## Inversion response of a narrow-gap MOS capacitor and its separation from interface traps

### Premises and conventions

A metal–oxide–semiconductor capacitor on a uniformly doped n-type semiconductor is biased into inversion, so that holes collect at the oxide interface. All charges, capacitances and conductances are per unit area. Small signals vary as $e^{j\omega t}$, and $\omega$ is the angular frequency. The measured admittance $Y$ is expressed by a parallel capacitance $C_m$ and conductance $G_m$:

$$Y=G_m+j\omega C_m,\qquad C^*\equiv\frac{Y}{j\omega}=C_m-j\,\frac{G_m}{\omega}.$$

The derivation rests on these premises:

1. The oxide has capacitance $C_{ox}$ and passes no direct current. Series resistance is zero.
2. The inversion layer is a charge sheet at the interface. The depletion charge depends on the interface potential alone, with capacitance $C_D$.
3. Carriers obey Boltzmann statistics, and signals are small compared with $kT/q$.
4. Holes are supplied through generation centres in the depletion layer. The occupancy of these centres follows the carrier densities without delay. Supply from the neutral bulk is left out of the model.
5. The hole quasi-Fermi potential is flat from the interface through the generating region. The electron quasi-Fermi potential is flat from there to the back contact.

Sections 1 to 4 assume that interface traps are absent. Section 5 replaces the inversion layer by traps.

### 1. Charge response of the semiconductor

Let $v$ be the signal in the interface potential and $u$ the signal in the hole quasi-Fermi potential, both relative to the back contact. The hole sheet charge depends on the difference of the two:

$$\delta Q_p=C_I(u-v),$$

which defines the inversion capacitance $C_I$. In equilibrium $u=0$ and there is no net recombination. To first order the net recombination current is therefore proportional to $u$, with a supply conductance $G$. Hole continuity reads

$$j\omega\,\delta Q_p=-Gu .$$

Inserting $\delta Q_p$ and solving for $u$ gives

$$u=\frac{j\omega C_I}{G+j\omega C_I}\,v,\qquad
\delta Q_p=-\frac{C_I}{1+j\omega C_I/G}\,v .$$

The depletion charge adds $-C_Dv$. The total semiconductor charge is thus $-C_sv$, with

$$C_s=C_D+\frac{C_I}{1+j\omega C_I/G}.$$

This is $C_D$ in parallel with a series connection of $C_I$ and $G$.

### 2. The supply conductance

Take centres at the intrinsic level with equal electron and hole lifetimes $\tau_g$. The Shockley–Read–Hall net recombination rate is

$$U=\frac{pn-n_i^2}{\tau_g(n+p+2n_i)} .$$

With the quasi-Fermi potentials separated by $u$, $pn=n_i^2e^{qu/kT}$, so the numerator is $n_i^2\,qu/kT$ to first order. The denominator is then needed in equilibrium only, where $n=n_ie^{\eta}$ and $p=n_ie^{-\eta}$. Hence

$$U=\frac{n_i}{\tau_g}\,\frac{qu}{kT}\,\frac{1}{2(1+\cosh\eta)} .$$

The weight is centred on $\eta=0$, the plane where $n=p$. Let the field be taken as uniform across this weight, with the magnitude $F_i$ that it has at $\eta=0$. Then $dx=(kT/qF_i)\,d\eta$ in magnitude. Since

$$\int_{-\infty}^{\infty}\frac{d\eta}{2(1+\cosh\eta)}=\left[\tfrac12\tanh\frac{\eta}{2}\right]_{-\infty}^{\infty}=1,$$

the recombination current is $q\int U\,dx=qn_iu/(\tau_gF_i)$, and

$$G=\frac{qn_i}{\tau_gF_i}.$$

For donor density $N_D$ and semiconductor permittivity $\varepsilon_s$, the plane $n=p$ lies at a band bending $\phi_B=(kT/q)\ln(N_D/n_i)$. In the depletion approximation a band bending $\psi$ at distance $x$ from the depletion edge satisfies $\psi=qN_Dx^2/2\varepsilon_s$, and the field there is $qN_Dx/\varepsilon_s$. Eliminating $x$ at $\psi=\phi_B$ gives

$$F_i=\sqrt{\frac{2qN_D\phi_B}{\varepsilon_s}} .$$

The role of the gap follows from $n_i=\sqrt{N_cN_v}\,e^{-E_g/2kT}$, where $N_c$ and $N_v$ are the effective densities of states. Let the gap shrink by $\Delta>0$ at fixed $N_c$, $N_v$, $N_D$, $\tau_g$, $\varepsilon_s$ and $T$, with $n_i$ staying below $N_D$. Then $n_i$ grows by $e^{\Delta/2kT}$ while $\phi_B$ and $F_i$ fall, so $G$ grows by more than $e^{\Delta/2kT}$. At fixed $C_{ox}$, $C_D$ and $C_I$, the larger $G$ moves the inversion response to higher frequency.

### 3. The measured relaxation

The gate charge signal is $C_sv$, and the gate voltage signal is $v+C_sv/C_{ox}$. Their ratio is

$$C^*=\frac{C_{ox}C_s}{C_{ox}+C_s}=C_{ox}-\frac{C_{ox}^2}{C_{ox}+C_s}.$$

Write $A=C_{ox}+C_D$. Then

$$\frac{1}{C_{ox}+C_s}=\frac{1+j\omega C_I/G}{(A+C_I)(1+j\omega\tau)},\qquad
\tau=\frac{A\,C_I}{G(A+C_I)} .$$

The limits of $C^*$ at high and low frequency are

$$C_{hf}=C_{ox}-\frac{C_{ox}^2}{A}=\frac{C_{ox}C_D}{C_{ox}+C_D},\qquad
C_{lf}=C_{ox}-\frac{C_{ox}^2}{A+C_I}.$$

A ratio of two linear functions of $j\omega$ with denominator $1+j\omega\tau$ is fixed by these limits:

$$C^*=C_{hf}+\frac{\Delta C}{1+j\omega\tau},\qquad
\Delta C=\frac{C_{ox}^2}{C_{ox}+C_D}\,r,\qquad
r=\frac{C_I}{C_{ox}+C_D+C_I}.$$

In this notation $\tau=rA/G$. Strong inversion means here the limit $C_I\gg C_{ox}+C_D$, in which $r\to1$ and

$$\Delta C\to\frac{C_{ox}^2}{C_{ox}+C_D},\qquad \tau\to\frac{C_{ox}+C_D}{G},\qquad C_{lf}\to C_{ox}.$$

### 4. Equality of the two peaks

Define $M=G_m/\omega$ and $D=-dC_m/d(\ln\omega)$, and let $s=\omega\tau$. The real and imaginary parts of $C^*$ give

$$M=\Delta C\,\frac{s}{1+s^2},\qquad
D=-s\frac{d}{ds}\frac{\Delta C}{1+s^2}=\Delta C\,\frac{2s^2}{(1+s^2)^2}.$$

Comparison shows that $D=2M^2/\Delta C$. As $D$ increases with $M$, both have their maximum at the same frequency. From $(1-s)^2\ge0$ it follows that $s/(1+s^2)\le\tfrac12$, with equality at $s=1$. Therefore

$$M_{\max}=D_{\max}=\frac{\Delta C}{2}\quad\text{at}\quad\omega=\frac1\tau .$$

In strong inversion this becomes

$$\boxed{\left.\frac{G_m}{\omega}\right|_{\max}=\left.-\frac{dC_m}{d\ln\omega}\right|_{\max}=\frac{C_{ox}^2}{2(C_{ox}+C_D)},\qquad \omega_m=\frac{G}{C_{ox}+C_D}}$$

The height also equals $(C_{ox}-C_{hf})/2$, so it can be checked from $C_{ox}$ and the high-frequency capacitance without a separate value of $C_D$.

### 5. What the equality and the height establish

**The equality establishes a single relaxation time.** Consider any finite network of positive resistances and capacitances in series with the oxide. By Foster's theorem for such networks, and because direct current is blocked,

$$C^*=C_\infty+\sum_k\frac{c_k}{1+j\omega\tau_k},\qquad c_k>0,\quad\tau_k>0,$$

where terms with equal $\tau_k$ are merged. With $s_k=\omega\tau_k$, the expressions of section 4 apply to each term, and

$$M-D=\sum_kc_k\,\frac{s_k(1-s_k)^2}{(1+s_k^2)^2}\ge0 .$$

Let $D$ reach its maximum at $\omega_1$. Then $D_{\max}=D(\omega_1)\le M(\omega_1)\le M_{\max}$. If the two maxima are equal, then $M(\omega_1)=D(\omega_1)$, which requires $\omega_1\tau_k=1$ for every $k$. There is then one relaxation time.

**A single trap level passes the same test.** Let $N_T$ traps per area have occupancy $f$, capture coefficient $c$ and emission rate $e$, and exchange electrons with the conduction band. The surface electron density $n_s$ follows $v$ as $e^{qv/kT}$. Linearising $\dot f=cn_s(1-f)-ef$ gives

$$j\omega\,\delta f=cn_s(1-f)\frac{qv}{kT}-(cn_s+e)\,\delta f .$$

With $\tau_T=1/(cn_s+e)$ and the equilibrium value $f=cn_s\tau_T$,

$$\delta f=\frac{f(1-f)}{1+j\omega\tau_T}\,\frac{qv}{kT}.$$

The trap charge $-qN_T\,\delta f$ adds to $C_s$ the term

$$\frac{C_T}{1+j\omega\tau_T},\qquad C_T=\frac{q^2N_T}{kT}f(1-f).$$

This has the form of the inversion term, with $C_T$ in place of $C_I$ and $\tau_T$ in place of $C_I/G$. Equal peaks alone therefore do not distinguish inversion from a single trap level.

**The height bounds the trap density.** For one relaxation time, the measured height yields

$$r=\frac{2M_{\max}}{C_{ox}-C_{hf}} .$$

If traps were the sole source, they would need $C_T=(C_{ox}+C_D)\,r/(1-r)$. Since $f(1-f)\le\tfrac14$, their density would have to satisfy

$$N_T\ge N_{\min}=\frac{4kT}{q^2}\,(C_{ox}+C_D)\,\frac{r}{1-r}.$$

This bound diverges as $r\to1$. Equal peaks together with the full height thus exclude a single trap level of any fixed finite density as the sole source. At a measured $r<1$ they exclude densities below $N_{\min}$.

**A continuum of traps gives unequal peaks in the test below.** Let the density of traps per area and energy, $D_{it}$, and the capture coefficient be independent of energy. Replace $N_T$ by $D_{it}\,dE$, use $f(1-f)\,dE/kT=|df|$, and write $\tau_T=f\tau_0$ with $\tau_0=1/cn_s$. The term added to $C_D$ is

$$q^2D_{it}\int_0^1\frac{df}{1+j\omega\tau_0f}
=q^2D_{it}\left[\frac{\arctan z}{z}-j\,\frac{\ln(1+z^2)}{2z}\right],\qquad z=\omega\tau_0 .$$

The loss part has the maximum $\kappa q^2D_{it}$, where $\kappa$ is the maximum of $\ln(1+z^2)/2z$, equal to 0.402. If the strong-inversion peak in $G_m/\omega$ is read as this loss part without removing the oxide, it yields the apparent trap density

$$D_{app}=\frac{1}{\kappa q^2}\,\frac{C_{ox}^2}{2(C_{ox}+C_D)},$$

although the model of sections 1 to 4 contains no interface traps.

### 6. Numerical illustration

The model stack is of the kind n-type In0.53Ga0.47As with Al$_2$O$_3$ at 300 K. The oxide is 5 nm thick and the donor density is 5 × 10¹⁶ cm$^{-3}$. The following parameters are assumed:

- relative permittivities of 8 for the oxide and 14 for the semiconductor
- intrinsic density $n_i$ = 10¹² cm$^{-3}$
- generation lifetime $\tau_g$ = 1 ns
- total band bending $\psi_s$ = 0.8 V
- inversion capacitance $C_I$ = 0.3 F/m²

The results belong to this model. The band bending exceeds $2\phi_B$ = 0.559 V, so the interface is inverted. The depletion width is $W=\sqrt{2\varepsilon_s\psi_s/qN_D}$, and $C_D=\varepsilon_s/W$.

| Quantity | Value |
|---|---|
| $C_{ox}$ | 0.0142 F/m² |
| $W$ | 157 nm |
| $C_D$ | 7.88 × 10⁻⁴ F/m² |
| $F_i$ | 6.01 × 10⁶ V/m |
| $G$ | 26.6 S/m² |
| Peak height for $C_I\to\infty$ | 0.00671 F/m² |
| Peak frequency $\omega_m/2\pi$ for $C_I\to\infty$ | 284 Hz |

Integrating the recombination rate over the parabolic depletion profile, instead of using the uniform field $F_i$, multiplies $G$ by 1.012.

With the assumed finite $C_I$, $r$ = 0.953. Both peaks then have the height 0.00639 F/m² and lie at 298 Hz. A single trap level would need at least $N_{\min}$ = 1.94 × 10¹³ cm$^{-2}$ to produce the same curves.

Reading the peak for $C_I\to\infty$ as the loss of a trap continuum gives $D_{app}$ = 1.04 × 10¹³ eV$^{-1}$cm$^{-2}$. For comparison, let a trap continuum with an assumed $D_{it}$ = 5 × 10¹² eV$^{-1}$cm$^{-2}$ replace the inversion layer at the same $C_{ox}$ and $C_D$. Its measured peaks have the ratio $D_{\max}/M_{\max}$ = 0.848, whereas the inversion response has the ratio 1.

$M=G_m/\omega$ and $D=-dC_m/d(\ln\omega)$, both divided by the $M_{\max}$ of the respective response, are plotted against $\omega/\omega_M$, where $\omega_M$ is the frequency at which $M$ has its maximum. The trap continuum has $D_{it}$ = 5 × 10¹² eV$^{-1}$cm$^{-2}$ and the $C_{ox}$ and $C_D$ of the table, while the scaled inversion curves are the same for every $C_I$. The two inversion curves touch at their common maximum, whereas the peak of $D$ for the traps reaches only 0.848 of the peak of $M$.

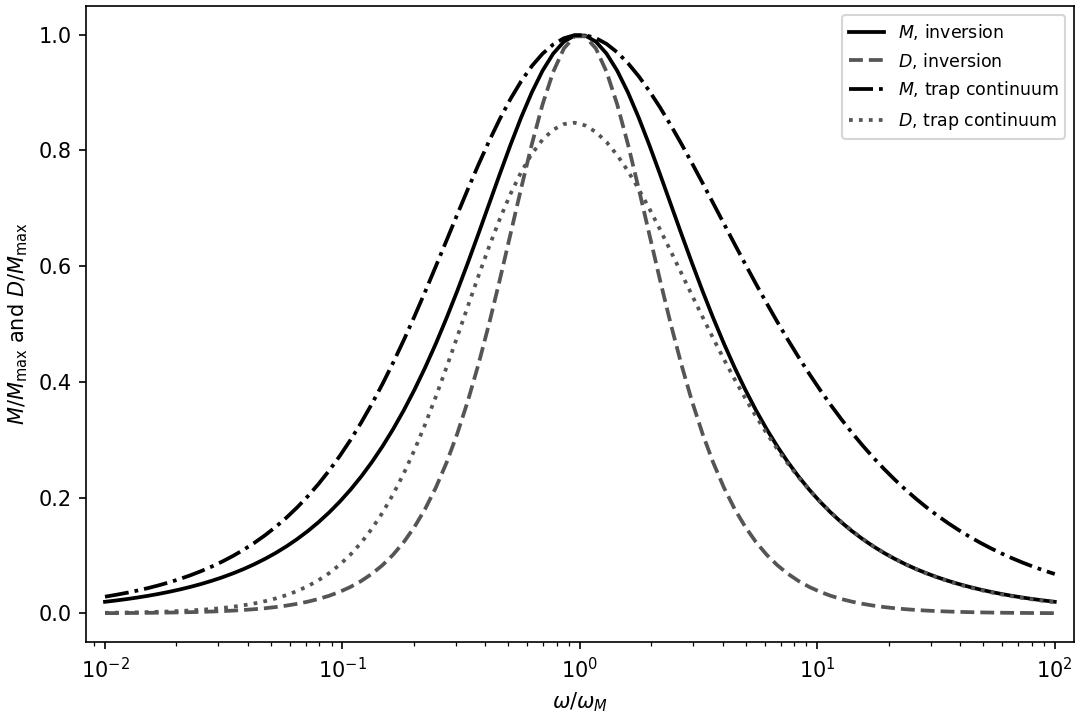

